# Convergence of QM/MM coupling for a crystal defect

A crystal in dimension $d\ge2$ contains a defect at the origin. Its sites $\ell$ have reference positions $x_\ell$ of bounded density, and $r_\ell=|x_\ell|$. Any two sites are joined by a chain of bonds whose length is at most a constant times their distance. Until Problem 8, lengths are in units of a bond length. The letter $C$ denotes constants independent of the three radii introduced below, and $\delta^j$ denotes a $j$-th derivative.

For a displacement $u$, the strain stencil $Du(\ell)$ is the list of differences $u_m-u_\ell$. Its size and the energy norm are

$$|Du(\ell)|=\sum_m e^{-\gamma|x_m-x_\ell|}\,|u_m-u_\ell|,\qquad \|Du\|^2=\sum_\ell|Du(\ell)|^2,$$

with a small fixed $\gamma>0$. Writing each difference as a sum along a chain of bonds shows that, for $p=1,2$, the sum $\sum_\ell|Du(\ell)|^p$ is bounded above and below by constant multiples of the sum of $|u_m-u_\ell|^p$ over bonds.

We split $u=u_0+w$ into a prescribed far-field predictor $u_0$ and a corrector $w$. With tight-binding site energies $V_\ell$, the reference energy is

$$E(w)=\sum_\ell\big[V_\ell(Du_0+Dw)-V_\ell(Du_0)\big].$$

Two premises are made about its equilibrium $\bar w$.

- **Stability.** For every $v$ of finite support, $\delta E(\bar w)v=0$ and $\delta^2E(\bar w)[v,v]\ge\mu\|Dv\|^2$, with $\mu>0$.
- **Decay.** $|Du_0(\ell)|\le C(1+r_\ell)^{-a}$ and $|D\bar w(\ell)|\le C(1+r_\ell)^{-a'}$, with $a'\ge a>0$.

The hybrid energy $E^{\rm H}$ is built in three steps.

1. Each $V_\ell$ is replaced by a truncation $V_\ell^{\rm B}$ that depends on the sites within the buffer radius $R_{\rm buf}$ of $\ell$. This gives an energy $E^{\rm B}$.
2. The quantum-mechanical (QM) region $r_\ell\le R_{\rm QM}$ keeps $V_\ell^{\rm B}$. Outside it, the molecular-mechanical (MM) energy $V_\ell^{\rm MM}$ is the Taylor polynomial of degree $k\ge2$ of $V_\ell^{\rm B}$ about the undisplaced lattice. Its coefficients are those of the perfect crystal wherever the buffer ball misses the defect.
3. The corrector is set to zero for $r_\ell>R_{\rm MM}$, where $R_{\rm MM}>R_{\rm QM}$.

## Problem 1. Locality from a gap

A Hamiltonian $H$ has finitely many orthonormal orbitals per site and constant on-site elements. Its hoppings join sites at most $r_c$ apart and are functions of the bond vector with bounded derivatives up to order $k+1$. The Fermi level is zero. The spectrum lies in $[-W,-\Delta]\cup[\Delta,W]$, with $0<\Delta<W$, for all configurations between the undisplaced lattice and the equilibrium, and in an energy-norm neighbourhood of them.

With doubly occupied states, $V_\ell$ is the sum of the diagonal elements of $H-|H|$ on site $\ell$, plus a smooth repulsion of range $r_c\le R_{\rm buf}$. Construct $V_\ell^{\rm B}$ and bound its error.

**Solution.** Put $t=(W+\Delta)/2$ and $q=(W-\Delta)/(W+\Delta)$. Since $t(1-q)=\Delta$ and $t(1+q)=W$, every spectral value $\lambda$ satisfies $\lambda^2=t^2(1+q^2-2q\cos\theta)$ for a real $\theta$. Hence

$$|\lambda|=t\,(1-qe^{i\theta})^{1/2}(1-qe^{-i\theta})^{1/2}=\sum_{n\ge0}c_n\cos n\theta .$$

Write $(1-z)^{1/2}=\sum_j b_jz^j$. Then $\sum_j|b_j|=2$, and $|b_j|\le1/2$ for $j\ge1$. For $n\ge1$,

$$c_n=2t\sum_{j\ge0}b_jb_{j+n}\,q^{2j+n},\qquad |c_n|\le2t\,q^n .$$

In terms of Chebyshev polynomials, $|H|=\sum_nc_nT_n(X)$ with $X=(1+q^2-H^2/t^2)/(2q)$.

The operator $T_n(X)$ has degree $2n$ in $H$. Its diagonal elements are sums over closed paths of at most $2n$ hops, and these stay within $nr_c$ of their starting site. We define $V_\ell^{\rm B}$ by stopping the series at $N=\lfloor R_{\rm buf}/r_c\rfloor$. The error per orbital is at most

$$\frac{2t\,q^{N+1}}{1-q}\le\frac{2t}{1-q}\,e^{-\kappa_*R_{\rm buf}},\qquad \kappa_*=\frac1{r_c}\ln\frac{W+\Delta}{W-\Delta}.\tag{1}$$

To bound derivatives, apply Cauchy's formula on a contour at distance $n^{-2}$ from $[-1,1]$, where $T_n$ is bounded uniformly in $n$. It bounds the $j$-th derivative of $T_n(X)$ by a power of $n$. Measuring the variations in the stencil norm costs a further factor of at most $e^{j\gamma nr_c}$. Thus the derivatives of $V_\ell$ up to order $k+1$ are bounded, and for any positive $\kappa_0<\kappa_*-(k+1)\gamma$,

$$|\delta^jV_\ell^{\rm B}-\delta^jV_\ell|\le Ce^{-\kappa_0R_{\rm buf}},\qquad j\le k+1.\tag{2}$$

## Problem 2. Tails and the field of a point defect

(a) Estimate the norm of a field decaying as $r^{-s}$ outside a radius $R$. (b) Taking the far field from linear elasticity, find $a$ and $a'$ for a point defect.

**Solution.** (a) Bounded density allows the sum to be compared with $\int_R^\infty r^{d-1-2s}dr=R^{d-2s}/(2s-d)$. For $2s>d$,

$$\Big(\sum_{r_\ell>R}r_\ell^{-2s}\Big)^{1/2}\le CR^{d/2-s}.\tag{3}$$

(b) The elastic Green function $\Gamma_{ij}$ has a Fourier transform homogeneous of degree $-2$, so its gradient is homogeneous of degree $1-d$ in space. A defect exerts no net force, and the leading term of its multipole expansion is the dipole field $u_i=-P_{jm}\partial_m\Gamma_{ij}$. The displacement therefore decays as $r^{1-d}$ and the strain as $r^{-d}$. A relative shift of sublattices is linear in the strain and decays in the same way.

By (3) this field has a finite energy norm. We may take $u_0=0$, and then $a=a'=d$.

## Problem 3. The error of the Taylor expansion

Let $u=u_0+w$ obey $|Du(\ell)|\le C(1+r_\ell)^{-a}$, with $2ka>d$. Compare the first and second derivatives of $E^{\rm H}$ and $E^{\rm B}$.

**Solution.** Differentiating a Taylor polynomial of degree $k$ gives the Taylor polynomial of degree $k-1$ of the derivative. Taylor's theorem, with the bounded derivatives of Problem 1, gives

$$|\delta V_\ell^{\rm MM}-\delta V_\ell^{\rm B}|\le C|Du(\ell)|^k,\qquad |\delta^2V_\ell^{\rm MM}-\delta^2V_\ell^{\rm B}|\le C|Du(\ell)|^{k-1}.$$

The two energies have the same terms in the QM region. The Cauchy–Schwarz inequality and (3) with $s=ka$ then yield

$$|(\delta E^{\rm H}-\delta E^{\rm B})v|\le C\sum_{r_\ell>R_{\rm QM}}r_\ell^{-ka}|Dv(\ell)|\le CR_{\rm QM}^{d/2-ka}\|Dv\|.\tag{4}$$

The second derivative already contains two factors of $Dv$, so the largest site error bounds it:

$$|(\delta^2E^{\rm H}-\delta^2E^{\rm B})[v,v]|\le CR_{\rm QM}^{-(k-1)a}\|Dv\|^2.\tag{5}$$

The coefficient in (5) tends to zero because $k\ge2$.

## Problem 4. The error of the buffer

Bound $(\delta E^{\rm B}-\delta E)v$ for $v$ vanishing outside $R_{\rm MM}$.

**Solution.** By (2) the difference is at most $Ce^{-\kappa_0R_{\rm buf}}\sum_\ell|Dv(\ell)|$. This sum is comparable to a sum over bonds, of which at most $CR_{\rm MM}^d$ contribute. The Cauchy–Schwarz inequality gives

$$|(\delta E^{\rm B}-\delta E)v|\le CR_{\rm MM}^{d/2}\,e^{-\kappa_0R_{\rm buf}}\|Dv\|.$$

Half of the exponential can absorb the prefactor. Define $\kappa=\kappa_0/2$ and require

$$R_{\rm buf}\ge\frac{d}{2\kappa}\ln R_{\rm MM}.\tag{6}$$

Then $R_{\rm MM}^{d/2}e^{-\kappa R_{\rm buf}}\le1$, and

$$|(\delta E^{\rm B}-\delta E)v|\le Ce^{-\kappa R_{\rm buf}}\|Dv\|.\tag{7}$$

By (2) with $j=2$, the second derivatives differ by at most $Ce^{-\kappa_0R_{\rm buf}}\|Dv\|^2$.

## Problem 5. The error of the outer boundary

For $2a'>d$, construct an approximation $w_R$ to $\bar w$ that vanishes outside $R=R_{\rm MM}$, and bound its error.

**Solution.** Choose a cutoff $\chi$ equal to 1 for $r\le R/2$ and to 0 for $r\ge R$, with $|\nabla\chi|\le C/R$. Let $w_*$ be the value of $\bar w$ at one site of the shell between these radii, and set $w_R=\chi\,(\bar w-w_*)$. Subtracting a constant leaves the strain unchanged.

Since $d\ge2$, any two sites of the shell are joined by at most $CR$ bonds that stay at a distance of order $R$ from the origin. Hence $|\bar w-w_*|\le CR^{1-a'}$ in the shell. Across a bond, $w_R$ changes by

$$\chi_m(\bar w_m-\bar w_\ell)+(\chi_m-\chi_\ell)(\bar w_\ell-w_*),$$

and in the shell both terms are at most $CR^{-a'}$. Thus $w_R$ obeys the same decay bound as $\bar w$.

The bond differences of $w_R-\bar w$ vanish inside $R/2$ and are at most $Cr^{-a'}$ outside. Equation (3) with $s=a'$ gives

$$\|Dw_R-D\bar w\|\le CR_{\rm MM}^{d/2-a'}.\tag{8}$$

The exponent contains $a'$ because the predictor is retained beyond the boundary. The exponent in (4) contains $a$ because the Taylor expansion acts on the total strain.

## Problem 6. The convergence theorem

Assume the spectral condition of Problem 1, stability, decay, $k\ge2$, $2ka>d$, $2a'>d$ and (6). Show that for sufficiently large radii the hybrid model has a stable equilibrium $\bar w^{\rm H}$ with

$$\boxed{\|D\bar w^{\rm H}-D\bar w\|\le C\Big(R_{\rm QM}^{d/2-ka}+R_{\rm MM}^{d/2-a'}+e^{-\kappa R_{\rm buf}}\Big).}\tag{9}$$

**Solution.** Use $w_R$ as a trial solution. Since $\delta E(\bar w)=0$, its residual is

$$\delta E^{\rm H}(w_R)=(\delta E^{\rm H}-\delta E^{\rm B})(w_R)+(\delta E^{\rm B}-\delta E)(w_R)+\big[\delta E(w_R)-\delta E(\bar w)\big].$$

The first term is bounded by (4), which applies because $a'\ge a$. The second is bounded by (7). The third is bounded by (8), since $\delta^2E$ is bounded. The residual therefore has a norm $\eta$ no larger than the right side of (9), for a suitable $C$.

The third derivatives of the site energies are bounded, and $|Dv(\ell)|\le\|Dv\|$. Both $\delta^2E$ and $\delta^2E^{\rm H}$ are therefore Lipschitz continuous, with a constant $L$ independent of the radii. Together with (5), Problem 4 and (8), this gives

$$\delta^2E^{\rm H}(w_R)[v,v]\ge\Big[\mu-C\Big(R_{\rm QM}^{-(k-1)a}+e^{-\kappa_0R_{\rm buf}}+R_{\rm MM}^{d/2-a'}\Big)\Big]\|Dv\|^2.$$

For large radii the bracket exceeds $\mu/2$, and $\eta\le\mu^2/(16L)$.

Now consider the map $w\mapsto w-[\delta^2E^{\rm H}(w_R)]^{-1}\delta E^{\rm H}(w)$ on the ball of radius $\rho=4\eta/\mu$ about $w_R$. It moves the centre by at most $2\eta/\mu=\rho/2$, and its Lipschitz constant is at most $2L\rho/\mu\le1/2$. By the contraction theorem it has a fixed point $\bar w^{\rm H}$ in the ball. This point is an equilibrium, and its Hessian is bounded below by $\mu/2-L\rho\ge\mu/4$. Adding $\rho$ to (8) proves (9).

## Problem 7. Balancing the radii

Specialise (9) to (a) a far field with $d=2$, $a=1$, $a'=2$, and (b) a point defect. In case (b), choose $R_{\rm MM}$ and $R_{\rm buf}$ so that the three terms are equal.

**Solution.** (a) The bound is $C(R_{\rm QM}^{1-k}+R_{\rm MM}^{-1}+e^{-\kappa R_{\rm buf}})$. A strain $r^{-1}$ has infinite norm in two dimensions, so the predictor is needed here to meet the condition $2a'>d$.

(b) With $a=a'=d$ from Problem 2,

$$\|D\bar w^{\rm H}-D\bar w\|\le C\Big(R_{\rm QM}^{d/2-kd}+R_{\rm MM}^{-d/2}+e^{-\kappa R_{\rm buf}}\Big).\tag{10}$$

Equating the terms gives

$$R_{\rm MM}=R_{\rm QM}^{\,2k-1},\qquad R_{\rm buf}=\frac{(2k-1)d}{2\kappa}\ln R_{\rm QM}.\tag{11}$$

This choice satisfies (6) with equality. A buffer growing as $\ln R_{\rm QM}$ thus preserves the full algebraic rate.

Since $R_{\rm buf}/R_{\rm QM}\to0$, the number $N_{\rm QM}$ of atoms in the QM region and its buffer grows as $R_{\rm QM}^d$. The error is then at most $CN_{\rm QM}^{-(k-1/2)}$.

## Problem 8. A vacancy in silicon

(a) Give the rates for a model vacancy in Si that satisfies the premises of Problem 6, with harmonic ($k=2$) and cubic ($k=3$) MM energies.

(b) Model the far field as an isotropic continuum whose moduli are the Voigt averages of the compiled values (Oses 2018) $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. Represent the vacancy by an isotropic force dipole of assumed strength $P$ = −10 eV. Let the harmonic MM energy omit a stress of magnitude $|\tau|=Q|\varepsilon|^2$, where $\varepsilon$ is the strain tensor, $|\varepsilon|^2=\varepsilon_{ij}\varepsilon_{ij}$, and the assumed modulus is $Q$ = 500 GPa. Find the coefficients of the two algebraic errors and balance them.

(c) Find how much additional buffer suffices when $R_{\rm QM}$ is doubled. Use the compiled band gap $E_g$ = 1.12 eV at 300 K (Wing 2021), with the assumed values $W$ = 8 eV and $r_c$ = 0.25 nm.

**Solution.** (a) Setting $d=3$ in (10) and (11) gives the following, with radii in bond lengths.

| $k$ | QM term | Boundary term | Balanced $R_{\rm MM}$ | Balanced $R_{\rm buf}$ |
|---|---|---|---|---|
| 2 | $R_{\rm QM}^{-9/2}$ | $R_{\rm MM}^{-3/2}$ | $R_{\rm QM}^3$ | $\frac{9}{2\kappa}\ln R_{\rm QM}$ |
| 3 | $R_{\rm QM}^{-15/2}$ | $R_{\rm MM}^{-3/2}$ | $R_{\rm QM}^5$ | $\frac{15}{2\kappa}\ln R_{\rm QM}$ |

(b) The bulk modulus is $K=(C_{11}+2C_{12})/3$ = 97.8 GPa, and the shear modulus is $G=(C_{11}-C_{12}+3C_{44})/5$ = 68.0 GPa. The longitudinal modulus is $M=K+4G/3$ = 189 GPa. The continuum energy norm of a displacement $e$ is

$$\|e\|_E^2=\int\big[K(\operatorname{tr}\varepsilon)^2+2G|\operatorname{dev}\varepsilon|^2\big]\,d^3x,$$

where $\varepsilon$ is the strain of $e$ and $\operatorname{dev}\varepsilon$ its traceless part.

The force density $-P\nabla\delta(x)$, with $\delta(x)$ the Dirac distribution, produces a radial field with $M\operatorname{div}u=P\delta(x)$. Hence $u_r=A/r^2$, where $A=P/(4\pi M)$ = −6.76 × 10⁻⁴ nm³. Away from the origin the principal strains are $(-2,1,1)A/r^3$. They are traceless, and $|\varepsilon|^2=6\,(A/r^3)^2$.

Clamping at $R_{\rm MM}$ changes the field to $A(r^{-2}-r/R_{\rm MM}^3)$ inside and zero outside. The error consists of a uniform dilatation $-3\,(A/R_{\rm MM}^3)$ inside and the lost shear field outside, so

$$\|e_{\rm MM}\|_E^2=\frac{12\pi KA^2}{R_{\rm MM}^3}+\frac{16\pi GA^2}{R_{\rm MM}^3}=\frac{12\pi MA^2}{R_{\rm MM}^3}.$$

The rate $R_{\rm MM}^{-3/2}$ is therefore attained in this model.

To first order in $Q$, the QM error is the elastic response to the stress $\tau$ in $r>R_{\rm QM}$, which gives $\|e_{\rm QM}\|_E^2\le\int|\tau|\,|\varepsilon(e_{\rm QM})|\,d^3x$. Since $K>\tfrac23G$, we also have $\|e\|_E^2\ge2G\int|\varepsilon(e)|^2d^3x$. The Cauchy–Schwarz inequality then yields

$$\|e_{\rm QM}\|_E^2\le\frac1{2G}\int_{R_{\rm QM}}^\infty Q^2\Big[6\Big(\frac{A}{r^3}\Big)^2\Big]^2\,4\pi r^2\,dr=\frac{8\pi Q^2A^4}{G\,R_{\rm QM}^9}.$$

The boundary error equals this bound when

$$R_{\rm MM}=\Big(\frac{3MG}{2Q^2A^2}\Big)^{1/3}R_{\rm QM}^3 .$$

The plot below shows the boundary error energy $\tfrac12\|e_{\rm MM}\|_E^2$ against $R_{\rm MM}$, alone and added to the bound on $\tfrac12\|e_{\rm QM}\|_E^2$ for three QM radii, with $P$ = −10 eV and $Q$ = 500 GPa. Each sum first falls as $R_{\rm MM}^{-3}$ and then levels off at a value proportional to $R_{\rm QM}^{-9}$. The points mark the balanced radii, beyond which a larger MM region lowers the sum by at most a factor of 2.

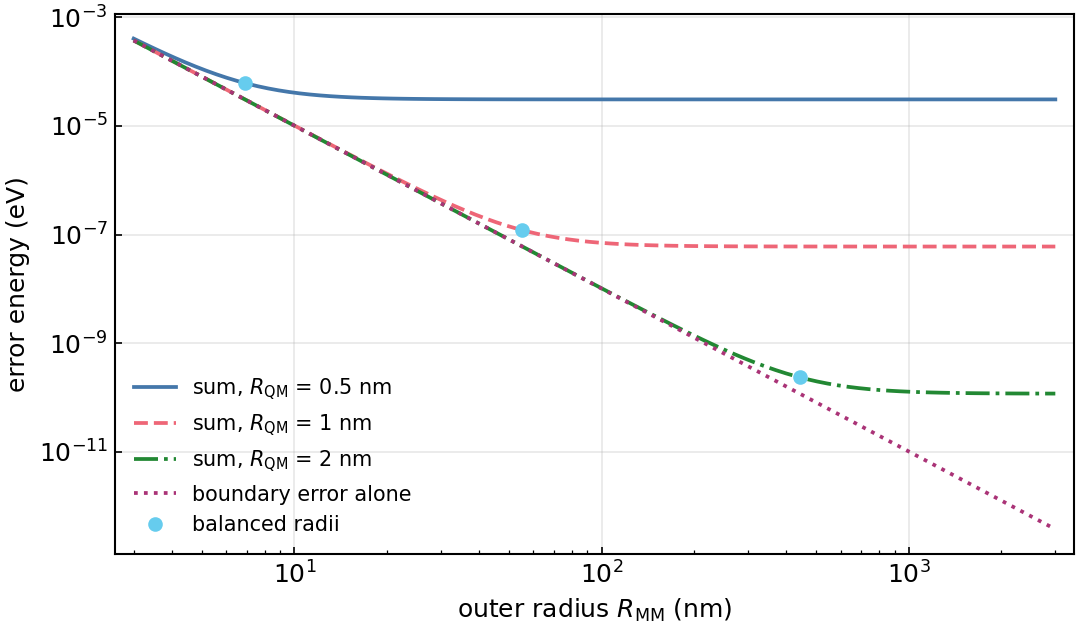

The resulting radii for the continuum model are listed with the elastic energy $\tfrac12\|e_{\rm MM}\|_E^2$ of the boundary error.

| $R_{\rm QM}$ (nm) | $R_{\rm MM}$ (nm) | Error energy (eV) |
|---|---|---|
| 0.5 | 6.90 | 3.1 × 10⁻⁵ |
| 1 | 55.2 | 6.0 × 10⁻⁸ |
| 2 | 442 | 1.2 × 10⁻¹⁰ |

(c) If the model vacancy leaves the gap empty, with the Fermi level at its centre, then $\Delta=E_g/2$. Equation (1) gives $\kappa_*$ = 0.561 nm⁻¹.

By taking $\gamma$ small, $\kappa$ can be brought arbitrarily close to $\kappa_*/2$. According to (11), any increment larger than $3(2k-1)\ln2/\kappa_*$ then suffices for each doubling of $R_{\rm QM}$. This threshold is 11.1 nm for $k=2$ and 18.5 nm for $k=3$. If vacancy levels reduce the empty interval to an assumed fraction 0.5 of $E_g$, the threshold for $k=2$ rises to 22.3 nm. These increments come from an upper bound on the error, so they are sufficient conditions for the model.

For the model vacancy with a harmonic MM energy, doubling $R_{\rm QM}$, multiplying $R_{\rm MM}$ by 8 and adding one fixed increment to $R_{\rm buf}$ lowers the bound (10) by a factor $2^{9/2}$ = 22.6. With a cubic MM energy, $R_{\rm MM}$ is multiplied by 32 and the bound falls by a factor $2^{15/2}$ = 181.